# Oxidant storage and the steps at a reoxidised window

## The quasi-steady result

A flat silicon wafer carries a field oxide of thickness $x_f$. A window is etched through the oxide without removing silicon, and the wafer is oxidised again for a time $t$. The oxide reaches a thickness $w$ in the window and $X$ in the field. We treat growth in each region as one-dimensional, so that a step means the difference in height between two wide plateaus. Each unit thickness of new oxide consumes a thickness $a$ of silicon, with $0<a<1$.

Measure heights upward from the silicon surface at $t=0$. The interface moves to $-aw$ in the window and to $-a(X-x_f)$ in the field, and the outer surfaces lie $w$ and $X$ above these levels. With the thickness gap $\Delta=X-w$, the silicon step $S$ and the top step $H$, each taken as field minus window, are

$$S=a(w+x_f-X)=a(x_f-\Delta),\qquad H=(1-a)\Delta+ax_f. \tag{1}$$

The kinetics enter through $\Delta$. Under the linear-parabolic law a film of initial thickness $x_0$ grows according to

$$x^2+Ax=Bt+x_0^2+Ax_0. \tag{2}$$

Writing this for $x_0=x_f$ and for $x_0=0$, with the same constants $A$ and $B$, and subtracting gives

$$X^2+AX-w^2-Aw=x_f^2+Ax_f. \tag{3}$$

Hence $\Delta=x_f(x_f+A)/(X+w+A)$. The gap falls from $x_f$ toward zero, and both steps tend to $ax_f$ at long times.

Equation (2) rests on the quasi-steady assumption: the oxidant flux is the same at every depth in the film, so that none of it goes into building up the dissolved concentration. We now drop this assumption and keep the others.

## Where the assumption enters

Let $z$ be the depth below the outer surface and $C(z,t)$ the concentration of dissolved oxidant. New oxide forms at the interface $z=x(t)$, and the existing oxide moves rigidly with the outer surface, so it is at rest in this coordinate. We take a constant diffusivity $D$, a surface concentration held at $C_s$ by the gas, and a first-order interface reaction with rate constant $k$. Forming unit volume of oxide uses $N$ oxidant molecules, and dissolved oxidant adds no volume. With $C_i=C(x,t)$ and $\dot x=dx/dt$,

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial z^2},\qquad N\dot x=kC_i,\qquad -D\left.\frac{\partial C}{\partial z}\right|_{x}=(N+C_i)\,\dot x. \tag{4}$$

The last condition says that the arriving flux supplies both the reaction and the oxidant dissolved in the newly formed layer.

Define

$$A=\frac{2D}{k},\qquad B=\frac{2DC_s}{N},\qquad \varepsilon=\frac{C_s}{N}.$$

In terms of $u=C/C_s$, its interface value $u_i$, and the scaled time $\theta=Bt$, which has the dimension of an area, the problem reads

$$2\varepsilon\frac{\partial u}{\partial\theta}=\frac{\partial^2u}{\partial z^2},\qquad \frac{dx}{d\theta}=\frac{u_i}{A},\qquad -\frac12\left.\frac{\partial u}{\partial z}\right|_{x}=(1+\varepsilon u_i)\frac{dx}{d\theta}, \tag{5}$$

with $u=1$ at $z=0$. The quasi-steady assumption sets $\varepsilon=0$ at fixed $A$ and $B$. It thus enters twice, removing storage from the diffusion equation and from the interface balance. The solution is then

$$u_0=1-\frac{2z}{2x+A},\qquad \frac{dx}{d\theta}=\frac{1}{2x+A}, \tag{6}$$

and integrating the second relation gives (2).

## The growth law with storage

For nonzero $\varepsilon$, introduce the first moment of the profile,

$$m=2\int_0^x z\,u\,dz.$$

Differentiate it, allowing for the moving upper limit, insert the diffusion equation and integrate by parts:

$$\varepsilon\frac{dm}{d\theta}=2\varepsilon xu_i\frac{dx}{d\theta}+x\left.\frac{\partial u}{\partial z}\right|_{x}+1-u_i.$$

The interface conditions in (5) replace the gradient by $-2(1+\varepsilon u_i)\,dx/d\theta$ and the last $u_i$ by $A\,dx/d\theta$. The terms in $\varepsilon xu_i$ cancel, leaving $\varepsilon\,dm/d\theta=1-(2x+A)\,dx/d\theta$. Integration gives

$$x^2+Ax+\varepsilon\,[m(t)-m(0)]=Bt+x_0^2+Ax_0. \tag{7}$$

No expansion in $\varepsilon$ has been made so far. We take the field oxide to be empty of oxidant at $t=0$, so that $m(0)=0$ in both regions.

Now let $\varepsilon\ll1$. Since $m$ is multiplied by $\varepsilon$, its zeroth-order value suffices for the first correction. The profile in the field must first relax from zero to $u_0$. By (5) this takes an interval of $\theta$ of order $\varepsilon x_f^2$, during which the thickness is fixed to leading order. The difference $u-u_0$ is then a sum of modes

$$\sin(\beta z/x_f)\,e^{-\beta^2Dt/x_f^2},\qquad \beta\cot\beta=-2x_f/A.$$

The smallest positive root lies between $\pi/2$ and $\pi$, so every mode has a decay time shorter than

$$t_r=\frac{4x_f^2}{\pi^2D}.$$

For $t\gg t_r$ we may therefore evaluate $m$ with the profile (6), which gives $m=g(x)$, where

$$g(x)=x^2-\frac{4x^3}{3(2x+A)}=\frac{x^2\left(A+\frac{2}{3}x\right)}{2x+A}. \tag{8}$$

Subtracting the window form of (7) from the field form yields the replacement for (3), to first order in $\varepsilon$:

$$X^2+AX-w^2-Aw=x_f^2+Ax_f-\varepsilon\,[g(X)-g(w)]. \tag{9}$$

Of the storage term $\varepsilon g(X)$, the part $\varepsilon g(x_f)$ comes from filling the original oxide. In (7) it is equivalent to delaying growth in the field by

$$t_d=\frac{\varepsilon g(x_f)}{B}=\frac{x_f^2}{2D}\,\frac{A+\frac{2}{3}x_f}{2x_f+A}.$$

## The correction to the steps

From here on $w$, $X$ and $\Delta$ denote the quasi-steady values, and $\delta$ denotes the first-order change at the same $t$, $A$ and $B$. Linearising (7) gives $(2x+A)\,\delta x=-\varepsilon g(x)$, so

$$\delta w=-\varepsilon\phi(w),\qquad \delta X=-\varepsilon\phi(X),\qquad \phi(x)=\frac{x^2\left(A+\frac{2}{3}x\right)}{(2x+A)^2}.$$

The geometry (1) is unchanged, and therefore

$$\delta S=a\varepsilon\,[\phi(X)-\phi(w)],\qquad \delta H=-(1-a)\,\varepsilon\,[\phi(X)-\phi(w)]. \tag{10}$$

The sign and a bound follow from the derivatives

$$\phi'(x)=\frac16\left[1+\frac{A^2(6x-A)}{(2x+A)^3}\right],\qquad \phi''(x)=\frac{2A^2(A-2x)}{(2x+A)^4}.$$

The slope $\phi'$ rises from zero at $x=0$ to a maximum of $\eta=5/24$ at $x=A/2$, then falls toward $1/6$. By the mean value theorem, $0<\phi(X)-\phi(w)\le\eta\Delta$. Storage thus retards the field more than the window, which deepens the silicon step and lowers the top step:

$$0<\delta S\le\eta\,a\varepsilon\Delta,\qquad 0<-\delta H\le\eta\,(1-a)\,\varepsilon\Delta. \tag{11}$$

Both corrections vanish with $\Delta$, so the common limit $ax_f$ survives at first order.

## Size in steam at 1100 °C

Take a masking oxide with $x_f$ = 1000 nm, reoxidised in steam at 1100 °C. We represent these conditions by assumed model parameters: $a$ = 0.44, $A$ = 100 nm, $B$ = 140 nm²/s, $C_s$ = 3.0 × 10¹⁹ cm⁻³ and $N$ = 4.4 × 10²² cm⁻³. The numbers that follow belong to this model.

The expansion parameter is $\varepsilon$ = 6.82 × 10⁻⁴, and the diffusivity is $D=B/(2\varepsilon)$ = 1.03 × 10⁻⁹ cm²/s. The filling delay is $t_d$ = 1.78 s and the relaxation bound is $t_r$ = 3.95 s. Each time in the table exceeds $t_r$ more than a hundredfold, as required for (10).

| $t$ (s) | $w$ (nm) | $X$ (nm) | $S$ (nm) | $H$ (nm) | $\delta S$ (nm) | $\delta H$ (nm) |
|---|---|---|---|---|---|---|
| 900 | 308.5 | 1058.4 | 110.0 | 859.9 | 0.038 | −0.049 |
| 3600 | 661.7 | 1217.5 | 195.5 | 751.2 | 0.028 | −0.036 |
| 14400 | 1370.7 | 1715.9 | 288.1 | 633.3 | 0.017 | −0.022 |

The steps approach $ax_f$ = 440 nm from opposite sides, and each tabulated correction is less than a thousandth of its step. Because $\Delta\le x_f$, the bounds (11) limit $\delta S$ to 0.062 nm and $|\delta H|$ to 0.080 nm for all $t\gg t_r$.

The sign of the correction depends on the initial state of the mask. If the field oxide already holds the steady profile at $t=0$, then $m(0)=g(x_f)$ in (7), the filling delay disappears, and the bracket in (10) becomes

$$\phi(X)-\phi(w)-\frac{g(x_f)}{2X+A}.$$

At $t$ = 3600 s this gives $\delta S$ = −0.015 nm and $\delta H$ = 0.019 nm, opposite in sign to the corrections for the empty mask and smaller in magnitude. The added term vanishes as $X$ grows, so with either initial state both steps tend to $ax_f$.

The corrections for an initially empty mask shrink steadily with time, while those for a mask already filled with the steady profile have the opposite signs and pass through a maximum in magnitude before they too decay toward zero. The curves show $\delta S$ and $\delta H$ against $t$, for $t\gg t_r$, with $x_f$ = 1000 nm and the model parameters for steam at 1100 °C.

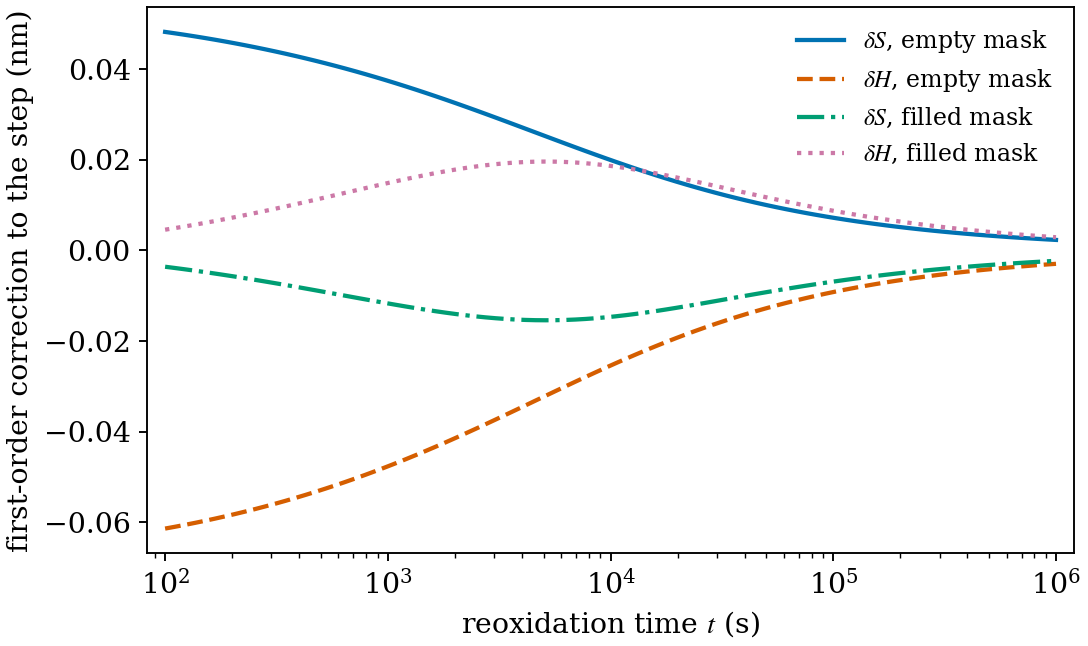

